# Appendix: Best impedance of a thick incoherent interlayer

A layer a of thickness $d$ is bonded between two half-spaces 1 and 2. For a longitudinal wave at normal incidence, the band-averaged energy transmission is greatest when the layer's acoustic impedance is the geometric mean of the outer impedances:

$$
Z_a=\sqrt{Z_1Z_2},\qquad \bar T_{\max}=\frac{2\sqrt{Z_1Z_2}}{Z_1+Z_2}=\sqrt{T_{\mathrm{dir}}},
$$

where $T_{\mathrm{dir}}$ is the transmission of the direct interface between 1 and 2.

## Premises and conventions

1. All three media are linear, elastic, lossless and free of dispersion. Medium $i$ has density $\rho_i$ and longitudinal modulus $M_i$ along the common normal $x$. Its sound velocity is $v_i=\sqrt{M_i/\rho_i}$ and its impedance is $Z_i=\rho_iv_i=\sqrt{\rho_iM_i}>0$.
2. The interfaces are plane and perfectly bonded: particle velocity and normal stress are continuous. The normal is a direction in which longitudinal waves are pure modes in each medium, so no other polarisation is excited.
3. The incident energy flux has constant spectral density over a frequency band of width $N v_a/(2d)$, with $N$ a positive integer. "Thick" and "incoherent" refer to this condition, which makes the phase of a round trip in the layer cover whole periods uniformly.

Waves carry the time factor $e^{-i\omega t}$, and amplitudes refer to the particle velocity $w=\partial u/\partial t$, where $u$ is the displacement.

## One interface

In medium $i$ the stress is $\sigma=M_i\,\partial u/\partial x$. A wave travelling towards $+x$ has $\partial u/\partial x=-w/v_i$. Since $M_i/v_i=Z_i$, it follows that $\sigma=-Z_iw$. A wave travelling towards $-x$ has $\sigma=+Z_iw$. The time-averaged energy flux of a single wave has magnitude $Z_i|w|^2/2$.

Let a wave of unit amplitude arrive from medium $i$ at an interface with medium $j$. With reflected amplitude $r_{ij}$ and transmitted amplitude $t_{ij}$, continuity of velocity and stress requires

$$
1+r_{ij}=t_{ij},\qquad Z_i(1-r_{ij})=Z_jt_{ij}.
$$

The solution is

$$
r_{ij}=\frac{Z_i-Z_j}{Z_i+Z_j},\qquad t_{ij}=\frac{2Z_i}{Z_i+Z_j}.
$$

Reversing the $x$ axis changes the sign of both sides of the stress condition, so the same formulas hold for a wave arriving from the other side, with $i$ denoting the medium of incidence. The reflected and transmitted fractions of the energy flux are

$$
R_{ij}=r_{ij}^2,\qquad T_{ij}=\frac{Z_j}{Z_i}\,t_{ij}^2=\frac{4Z_iZ_j}{(Z_i+Z_j)^2},\qquad R_{ij}+T_{ij}=1.
$$

Both fractions are symmetric in $i$ and $j$. For the direct interface,

$$
T_{\mathrm{dir}}=\frac{4Z_1Z_2}{(Z_1+Z_2)^2}.
$$

## The layer at one frequency

A wave enters the layer from medium 1, crosses it, and either leaves into medium 2 or makes further round trips. One crossing contributes the phase factor $e^{i\phi/2}$, where

$$
\phi=\frac{2\omega d}{v_a}=\frac{4\pi fd}{v_a}
$$

is the round-trip phase and $f=\omega/2\pi$. A round trip multiplies the amplitude by $q\,e^{i\phi}$, with

$$
q=r_{a1}r_{a2}=\frac{(Z_a-Z_1)(Z_a-Z_2)}{(Z_a+Z_1)(Z_a+Z_2)}.
$$

All impedances are positive, so $|q|<1$ and the series over round trips converges. The transmitted amplitude at the back face is

$$
t=t_{1a}t_{a2}\,e^{i\phi/2}\sum_{n=0}^{\infty}q^n e^{in\phi}
=\frac{t_{1a}t_{a2}\,e^{i\phi/2}}{1-q\,e^{i\phi}} .
$$

The energy transmission is $(Z_2/Z_1)|t|^2$. Writing $Z_2/Z_1=(Z_a/Z_1)(Z_2/Z_a)$ turns the squared interface amplitudes into energy fractions:

$$
T(\phi)=\frac{T_{1a}T_{a2}}{|1-q\,e^{i\phi}|^2}
=\frac{T_{1a}T_{a2}}{1+q^2-2q\cos\phi}.
$$

## Incoherent addition

The phase $\phi$ is linear in $f$ and advances by $2\pi$ when $f$ increases by $v_a/(2d)$. By premise 3, the band average is therefore the uniform average over $\phi$. Expanding the squared modulus gives

$$
\bar T=T_{1a}T_{a2}\sum_{n=0}^{\infty}\sum_{m=0}^{\infty}q^{n+m}
\left\langle e^{i(n-m)\phi}\right\rangle .
$$

The double series converges absolutely and uniformly in $\phi$, which permits averaging term by term. The average is 1 for $n=m$ and 0 otherwise. Hence

$$
\bar T=T_{1a}T_{a2}\sum_{n=0}^{\infty}(R_{a1}R_{a2})^n
=\frac{T_{1a}T_{a2}}{1-q^2}.
$$

The $n$th term is the energy that leaves after $n$ internal round trips. The energies of the successive passages add without interference terms.

## Reduction to impedances

Set $D=(Z_a+Z_1)(Z_a+Z_2)$. Multiplying out the products in $q$ gives

$$
1-q=\frac{2Z_a(Z_1+Z_2)}{D},\qquad
1+q=\frac{2(Z_a^2+Z_1Z_2)}{D},
$$

and the two interface fractions give

$$
T_{1a}T_{a2}=\frac{16Z_1Z_2Z_a^2}{D^2}.
$$

Since $1-q^2=(1-q)(1+q)$, the factor $D^2$ cancels:

$$
\bar T(Z_a)=\frac{4Z_1Z_2Z_a}{(Z_1+Z_2)(Z_a^2+Z_1Z_2)}.
$$

This expression is symmetric in $Z_1$ and $Z_2$, so the transmission is the same in both directions.

## The maximum

Define $Z_*=\sqrt{Z_1Z_2}$ and $s=Z_a/Z_*>0$. Then

$$
\bar T=\frac{2Z_*}{Z_1+Z_2}\;\frac{2}{s+1/s}.
$$

The identity

$$
s+\frac1s=2+\left(\sqrt s-\frac1{\sqrt s}\right)^2
$$

shows that $s+1/s\ge 2$, with equality if and only if $s=1$. The maximum over all positive $Z_a$ is therefore unique and lies at $Z_a=Z_*$, where

$$
\bar T_{\max}=\frac{2\sqrt{Z_1Z_2}}{Z_1+Z_2}.
$$

Its square is $4Z_1Z_2/(Z_1+Z_2)^2=T_{\mathrm{dir}}$, which proves the square-root relation. For $Z_1\neq Z_2$ the direct transmission is less than 1, so its square root exceeds it: the best layer improves on the direct interface but does not reach full transmission.

The layers that improve on the direct interface follow from the ratio

$$
\frac{\bar T}{T_{\mathrm{dir}}}=\frac{Z_a(Z_1+Z_2)}{Z_a^2+Z_1Z_2}.
$$

It exceeds 1 if and only if $(Z_a-Z_1)(Z_a-Z_2)<0$, that is, if $Z_a$ lies strictly between $Z_1$ and $Z_2$.

The square root also has an interpretation in terms of single frequencies. At $\phi=2\pi$ the layer transmits $T_{1a}T_{a2}/(1-q)^2=T_{\mathrm{dir}}$, whatever its impedance. At $\phi=\pi$ it transmits $T_{1a}T_{a2}/(1+q)^2$, which equals 1 for $Z_a=Z_*$. The band average $T_{1a}T_{a2}/(1-q^2)$ is the geometric mean of these two values, hence $\sqrt{T_{\mathrm{dir}}}$ at the optimum.

## Illustration: aluminium nitride between tungsten and silicon

Consider a model stack in which tungsten is medium 1, aluminium nitride is the layer and silicon is medium 2. The interface normal is parallel to a cube axis of both tungsten and silicon, so their longitudinal modulus is $C_{11}$. The two values of $C_{11}$ are compiled values (tungsten: Blaschke, room temperature; silicon: Oses 2018, temperature not stated). All three densities and the longitudinal modulus of the nitride are assumed parameters.

| Medium | $M$ (GPa) | $\rho$ (kg m⁻³), assumed | $Z=\sqrt{\rho M}$ (kg m⁻² s⁻¹) |
|---|---|---|---|
| Tungsten | 522.39 | 19000 | 9.96 × 10⁷ |
| Aluminium nitride | 400 (assumed) | 3300 | 3.63 × 10⁷ |
| Silicon | 165.64 | 2300 | 1.95 × 10⁷ |

The layer is 100 nm thick. Its sound velocity is 1.10 × 10⁴ m/s, so the round-trip phase completes one period over a frequency interval $v_a/(2d)$ of 5.50 × 10¹⁰ Hz. The incident band is taken to be one such interval wide, which satisfies premise 3 with $N=1$.

The best layer impedance is $\sqrt{Z_1Z_2}$ = 4.41 × 10⁷ kg m⁻² s⁻¹. The transmissions are:

| Configuration | Energy transmission |
|---|---|
| Direct tungsten–silicon interface, $T_{\mathrm{dir}}$ | 0.548 |
| Model aluminium nitride layer, $\bar T$ | 0.727 |
| Layer of the best impedance, $\bar T_{\max}$ | 0.740 |

The model nitride's impedance lies between those of silicon and tungsten and below the optimum. The layer therefore raises the transmission, by a factor of 1.33 over the direct interface, and reaches a fraction 0.982 of the maximum. These transmissions belong to the model stack, since they depend on the assumed densities and nitride modulus.

The plot below shows the band-averaged transmission $\bar T$ against the layer impedance $Z_a$, with the outer impedances held at the tungsten and silicon values, $Z_1$ = 9.96 × 10⁷ kg m⁻² s⁻¹ and $Z_2$ = 1.95 × 10⁷ kg m⁻² s⁻¹. The curve crosses the direct-interface value exactly at these two impedances and lies above it only between them. Its maximum is broad, so a layer need not match $\sqrt{Z_1Z_2}$ closely to come near the best transmission.

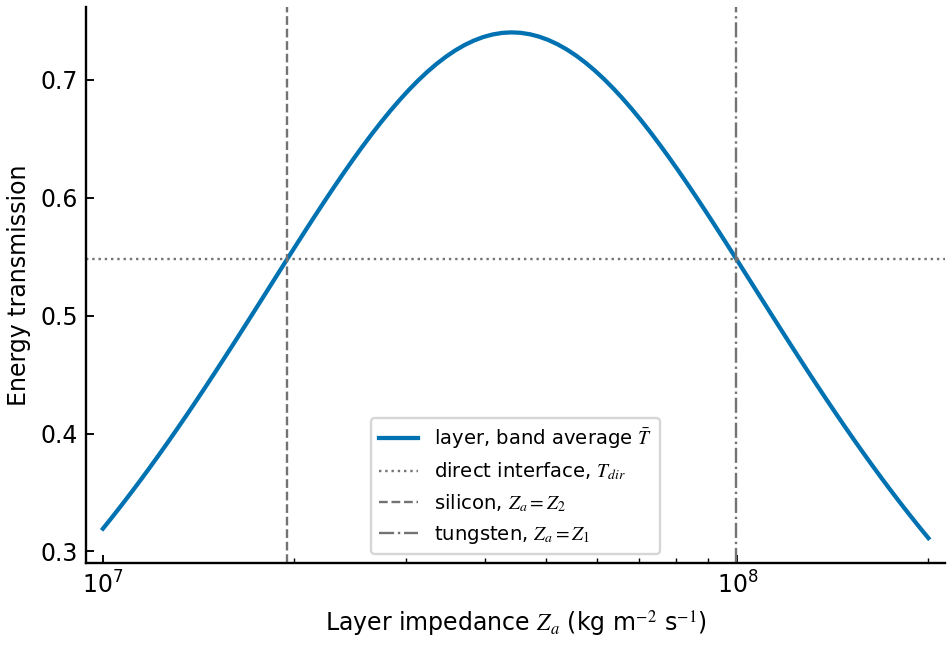

